Dear colleague,

Your porous amorphous boron nitride film is represented here by a model: a homogeneous, isotropic, linearly elastic skeleton with an assumed Poisson ratio $\nu_s=0.2$, holding 10 percent of empty spherical voids by volume. The question is how its Young modulus $E$ responds when one condition is changed and the others are kept:

\begin{enumerate}
\item[(a)] the porosity rises from 10 to 20 percent;
\item[(b)] the whole void structure is magnified, so that every void radius doubles at the same porosity;
\item[(c)] the skeleton Poisson ratio is replaced by one of the assumed values 0.1, 0.3 or 0.4, at the same skeleton Young modulus $E_s$.
\end{enumerate}

I derive the modulus law first, then predict each sign and approximate size by reasoning, and then calculate. Porosity $P$ means void volume divided by total volume. $K$, $G$, $E$ and $\nu$ are the bulk modulus, shear modulus, Young modulus and Poisson ratio of the porous body; the subscript $s$ marks the skeleton.

\subsection*{The law}

Put a few spherical voids, of total volume fraction $dc$, into a uniform body. By Eshelby's theorem, a uniform stress-free strain $\varepsilon^*$ in a spherical region of an infinite isotropic body produces a uniform total strain $s\,\varepsilon^*$ there. The factor $s$ is
\begin{equation}
s_K=\frac{1+\nu}{3(1-\nu)},\qquad s_G=\frac{2(4-5\nu)}{15(1-\nu)}
\end{equation}
for a volume change and for a shear, respectively. Under a remote strain $\varepsilon_0$, the region mimics a void if its stress vanishes. This requires $\varepsilon_0+s\varepsilon^*-\varepsilon^*=0$, so $\varepsilon^*=\varepsilon_0/(1-s)$, and the strain of the void itself, $\varepsilon_0+s\varepsilon^*$, has the same value.

The void carries no stress. The mean stress is therefore the modulus times the mean strain less the void's share, $dc\,\varepsilon_0/(1-s)$. To first order in $dc$ the mean strain in that share may be set equal to $\varepsilon_0$, and the moduli change by
\begin{equation}
\frac{dK}{K}=-a\,dc,\qquad \frac{dG}{G}=-b\,dc,
\end{equation}
\begin{equation}
a=\frac{1}{1-s_K}=\frac{3(1-\nu)}{2(1-2\nu)},\qquad
b=\frac{1}{1-s_G}=\frac{15(1-\nu)}{7-5\nu}.
\label{ab}
\end{equation}

Now build up the porosity in such small steps. The premise of the differential scheme is that each new void sees the already porous body as a uniform medium, which means that it is much larger than the voids already present. A new void fraction $dc$ replaces porous material of which the fraction $1-P$ was solid. Hence
\begin{equation}
dP=(1-P)\,dc,\qquad t\equiv-\ln(1-P),\qquad dt=dc .
\label{t}
\end{equation}

At $\nu=1/5$, equation (\ref{ab}) gives $a=b=2$. Both moduli then lose the same fraction in the step, their ratio stays fixed, and so does $\nu$. The next step starts from the same Poisson ratio. Integration gives $K/K_s=G/G_s=e^{-2t}$, and therefore
\begin{equation}
\frac{E}{E_s}=(1-P)^2,\qquad \nu=\nu_s=\frac15 .
\label{law}
\end{equation}
For your reference film this is $E/E_s=0.810$.

\subsection*{Prediction by reasoning}

\textbf{(a) More voids.} The modulus must fall. Going from 10 to 20 percent removes the fraction
\begin{equation}
x=\frac{P_1-P_0}{1-P_0}
\end{equation}
of the solid that was left, where $P_0$ and $P_1$ are the old and new porosities. This is 11.1 percent. The exponent 2 in (\ref{law}) doubles a small relative loss of solid, so the first estimate of the loss of modulus is $2x$, or 22.2 percent. The square $(1-x)^2=1-2x+x^2$ shows that the full loss is smaller than this by $x^2$.

\textbf{(b) Larger voids.} The modulus must stay the same. The factors $a$ and $b$ contain the Poisson ratio and no length. Magnifying the whole structure also preserves the size ratios between successive generations of voids, so the premise of the scheme is untouched.

\textbf{(c) Another skeleton Poisson ratio.} Here the sign takes more care, because $a$ rises with $\nu$ while $b$ falls:
\begin{equation}
\frac{da}{d\nu}=\frac{3}{2(1-2\nu)^2},\qquad
\frac{db}{d\nu}=-\frac{30}{(7-5\nu)^2}.
\end{equation}
The Young modulus mixes the two responses. From $1/E=(1/K+3/G)/9$, its fractional loss per unit $t$ is
\begin{equation}
m\equiv-\frac{d\ln E}{dt}=\frac{1-2\nu}{3}\,a+\frac{2(1+\nu)}{3}\,b
=2+\frac{(5\nu-1)(1-3\nu)}{2(7-5\nu)} .
\label{m}
\end{equation}
The last form gives the sign at once. For $1/5<\nu<1/3$ the loss rate exceeds 2, and the film is softer than the square law says. For $\nu$ below $1/5$, or between $1/3$ and $1/2$, the rate is less than 2, and the film is stiffer if $\nu$ stays in that range as the voids are added.

The Poisson ratio itself drifts as voids are added. Differentiating $E/K=3(1-2\nu)$ gives
\begin{equation}
\frac{d\nu}{dt}=\frac{(1-2\nu)(m-a)}{2}
=\frac{3(1-\nu^2)(1-5\nu)}{2(7-5\nu)} .
\label{drift}
\end{equation}
For $-1<\nu<1/2$ this drives $\nu$ towards $1/5$ from either side, without crossing it. A start at 0.1 thus stays in a region of extra stiffness, and a start at 0.3 stays in the region of extra softness. A start at 0.4 lies above $1/3$ by 0.067. Its initial drift rate times $t$ amounts to 0.027, which is less than that distance, so I expect it to remain above $1/3$ and to give extra stiffness.

The predicted signs are therefore plus, minus and plus for 0.1, 0.3 and 0.4. Raising the Poisson ratio from the reference value first softens the film and then stiffens it.

For the size, hold $\nu$ at its starting value. Then $E/E_s=(1-P)^{m(\nu_s)}$, and the shift relative to the reference film is
\begin{equation}
\delta_0=(1-P)^{m(\nu_s)-2}-1 .
\label{est}
\end{equation}
At 10 percent porosity it is 0.28, $-0.048$ and 0.21 percent for the three values in order. All three are smaller in magnitude than one percent.

\subsection*{Calculation}

\textbf{(a)} Equation (\ref{law}) gives $E/E_s=0.640$ at 20 percent porosity. Relative to the reference film, the modulus falls by 21.0 percent. The reasoning had the right sign, and its estimate exceeds the result by the predicted $x^2$, here 1.23 percentage points.

The same law gives the skeleton change that would cancel this loss. Since $E$ is proportional to $E_s$ at fixed $P$ and $\nu_s$, the skeleton modulus would have to rise by the factor $(1-P_0)^2/(1-P_1)^2$, an increase of 26.6 percent.

\textbf{(b)} Doubling all lengths multiplies each void volume by 8 and divides the number of voids per unit volume by 8. The porosity is unchanged, and (\ref{law}) returns $E/E_s=0.810$ again. The shift is zero.

\textbf{(c)} Let the Poisson ratio drift. Dividing $2-m$ from (\ref{m}) by the drift rate (\ref{drift}) removes $t$:
\begin{equation}
\frac{d}{d\nu}\ln\left(E\,e^{2t}\right)=\frac{1-3\nu}{3(1-\nu^2)}
=-\frac{1}{3(1-\nu)}+\frac{2}{3(1+\nu)} .
\end{equation}
Integration from the skeleton to the porous film yields
\begin{equation}
\frac{E}{E_s}=(1-P)^2
\left(\frac{1-\nu}{1-\nu_s}\right)^{1/3}
\left(\frac{1+\nu}{1+\nu_s}\right)^{2/3}.
\label{general}
\end{equation}
The final $\nu$ follows from (\ref{drift}), whose inverse splits into partial fractions:
\begin{equation}
\frac{dt}{d\nu}=\frac23\left[-\frac{1}{4(1-\nu)}+\frac{1}{1+\nu}+\frac{25}{4(1-5\nu)}\right].
\end{equation}
For $\nu_s\neq1/5$, integrating and using (\ref{t}) gives
\begin{equation}
1-P=\left(\frac{1-5\nu}{1-5\nu_s}\right)^{5/6}
\left(\frac{1-\nu_s}{1-\nu}\right)^{1/6}
\left(\frac{1+\nu_s}{1+\nu}\right)^{2/3}.
\label{nu}
\end{equation}
I solve (\ref{nu}) for $\nu$ on the interval between $\nu_s$ and $1/5$ and insert the root in (\ref{general}). With $\delta$ the relative shift of $E$ from the reference film, the results at 10 percent porosity are:

\begin{center}
\begin{tabular}{ccccc}
\hline
$\nu_s$ & final $\nu$ & $E/E_s$ & $\delta_0$ (percent) & $\delta$ (percent)\\
\hline
0.1 & 0.111 & 0.8121 & $0.284$ & $0.262$\\
0.2 & 0.2 & 0.8100 & 0 & 0\\
0.3 & 0.288 & 0.8096 & $-0.048$ & $-0.053$\\
0.4 & 0.375 & 0.8113 & $0.211$ & $0.159$\\
\hline
\end{tabular}
\end{center}

All three signs agree with the reasoning. The last row also confirms that the Poisson ratio remains above $1/3$. Its drift towards $1/3$, where $m=2$, makes the calculated gain smaller than the estimate with $\nu$ held fixed.

The plot below shows the calculated shift $\delta$ and the estimate $\delta_0$ against the skeleton Poisson ratio, at 10 percent porosity and fixed $E_s$. Both curves fall below zero at $\nu_s=1/5$. The estimate returns to zero at $\nu_s=1/3$, the calculated shift at a slightly larger value, because a film that starts just above $1/3$ drifts into the range of extra softness.

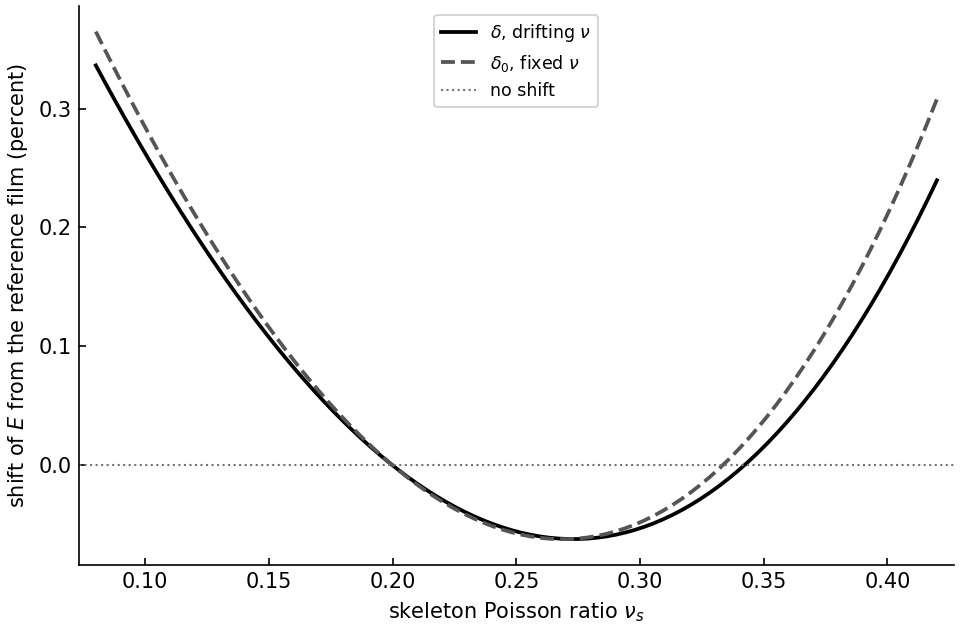

For your model film, then, the porosity change in (a) moves $E$ by more than any of the three changes of Poisson ratio in (c), while the magnification in (b) leaves it unchanged. These predictions rest on spherical empty voids, isotropic linear elasticity and the stepwise addition described above.

With best regards